## Response of a curvature-bound state in a helical ZnO wire

**Question.** A thin ZnO wire has one helical section of arc length $L$, joined smoothly to two long straight leads. The helix has radius $\rho$ and pitch $2\pi b$, so its curvature and torsion are
$$\kappa=\frac{\rho}{\rho^2+b^2},\qquad \tau=\frac{b}{\rho^2+b^2}.$$
How does the binding energy $E_b$ of a conduction electron, measured down from the subband edge of the leads, respond when (a) $L$ doubles at fixed $\kappa,\tau$; (b) $b$ doubles at fixed $\rho,L$; (c) $\tau$ doubles at fixed $\kappa,L$; (d) $L$ is multiplied by 20 at fixed $\kappa,\tau$?

**Premises.** The mass $m$ is isotropic, the band edge is uniform, and the confinement is rotationally symmetric and the same all along the wire. The electron is in the transverse ground state. The thickness tends to zero first; then the ends of the helical section are made sharp.

### The geometric potential

Choose normals $\mathbf e_1,\mathbf e_2$ that do not rotate about the tangent $\mathbf t$: $\mathbf t'=\kappa_1\mathbf e_1+\kappa_2\mathbf e_2$ and $\mathbf e_i'=-\kappa_i\mathbf t$, with $\kappa_1^2+\kappa_2^2=\kappa^2$. At transverse coordinates $q_i$, a step $ds$ has length $h\,ds$, where $h=1-\kappa_1q_1-\kappa_2q_2$. Writing $\psi=\chi/\sqrt h$ turns the transverse part of the Laplacian into
$$\sqrt h\,\frac1h\sum_i\partial_i\!\left(h\,\partial_i\frac{\chi}{\sqrt h}\right)=\sum_i\partial_i^2\chi+\frac{\kappa^2}{4h^2}\chi .$$
For vanishing thickness $h\to1$. With the transverse energy subtracted,
$$H=-\frac{\hbar^2}{2m}\frac{d^2}{ds^2}-\frac{\hbar^2\kappa(s)^2}{8m}.$$

The helical section is thus a square well of depth $V_0=\hbar^2\kappa^2/(8m)$ and width $L$. Let the inner wavenumber be $k=\tfrac{\kappa}{2}\cos\varphi$ and the outer decay constant $\tfrac{\kappa}{2}\sin\varphi$. Matching the even state gives $\tan(kL/2)=\tan\varphi$. For the nodeless state $kL/2=\varphi$, so with $\theta=\kappa L$
$$\varphi=\frac{\theta}{4}\cos\varphi,\qquad E_b=V_0\sin^2\varphi .$$
On $0<\varphi<\pi/2$ the left side rises from zero while the right side falls to zero, so every $\theta>0$ binds this state. For $\theta\ll1$, $\varphi\approx\theta/4$ and
$$E_b\approx\frac{\hbar^2\kappa^2\theta^2}{128m}=\frac{\hbar^2\kappa^4L^2}{128m}.$$

### Prediction by reasoning

- **(a)** The well widens at fixed depth. Binding strengthens, by a factor 4 in the gentle law.
- **(b)** Stretching the helix lowers $\kappa$. Binding weakens, as $\kappa^4$ in the gentle law.
- **(c)** $H$ contains $\kappa$ but not $\tau$. Nothing changes.
- **(d)** Binding strengthens, but $E_b=V_0\sin^2\varphi$ cannot exceed $V_0$, so the quadratic growth must stop.

### Calculation

Take $m$ = 0.24 $m_e$ (compiled value, Karazhanov 2005) and the assumed lengths $\rho$ = 10 nm, $b$ = 10 nm and $L$ = 10 nm. Then $\theta$ = 0.500 and $V_0$ = 99.2 μeV.

| Case | $\theta$ | Gentle law (μeV) | Square well (μeV) |
|---|---|---|---|
| Start | 0.500 | 1.55 | 1.52 |
| (a) | 1.00 | 6.20 | 5.73 |
| (b) | 0.200 | 0.0397 | 0.0396 |
| (c) | 0.500 | 1.55 | 1.52 |
| (d) | 10.0 | 620 | 79.6 |

In (b), $\kappa$ falls to 2/5 of its value, so the gentle law gives a factor $(2/5)^4$ = 0.0256. In (c), the new helix has $\rho$ = 4.00 nm and $b$ = 8.00 nm: a different shape with the same binding. In (d), the gentle law exceeds the well depth and is replaced by the square-well value.

The square-well binding energy follows the gentle law for short helical sections, then bends away and levels off towards $V_0$, while the gentle law crosses the well depth at $L$ = 80 nm. Both are plotted against $L$ on logarithmic axes, with $\rho$ = 10 nm, $b$ = 10 nm and $m$ = 0.24 $m_e$ held fixed.

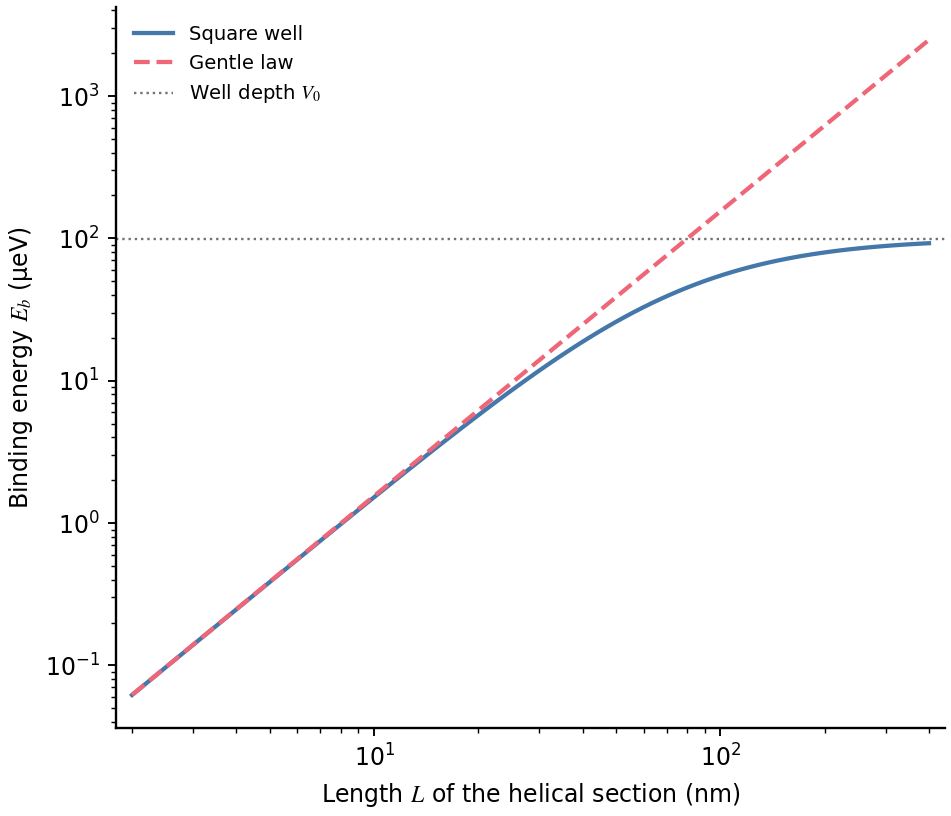

As $L\to\infty$, $\varphi\to\pi/2$ and $E_b\to V_0$. A helix without straight leads has a constant potential: its subband edge is lowered by $V_0$, and no state is localized.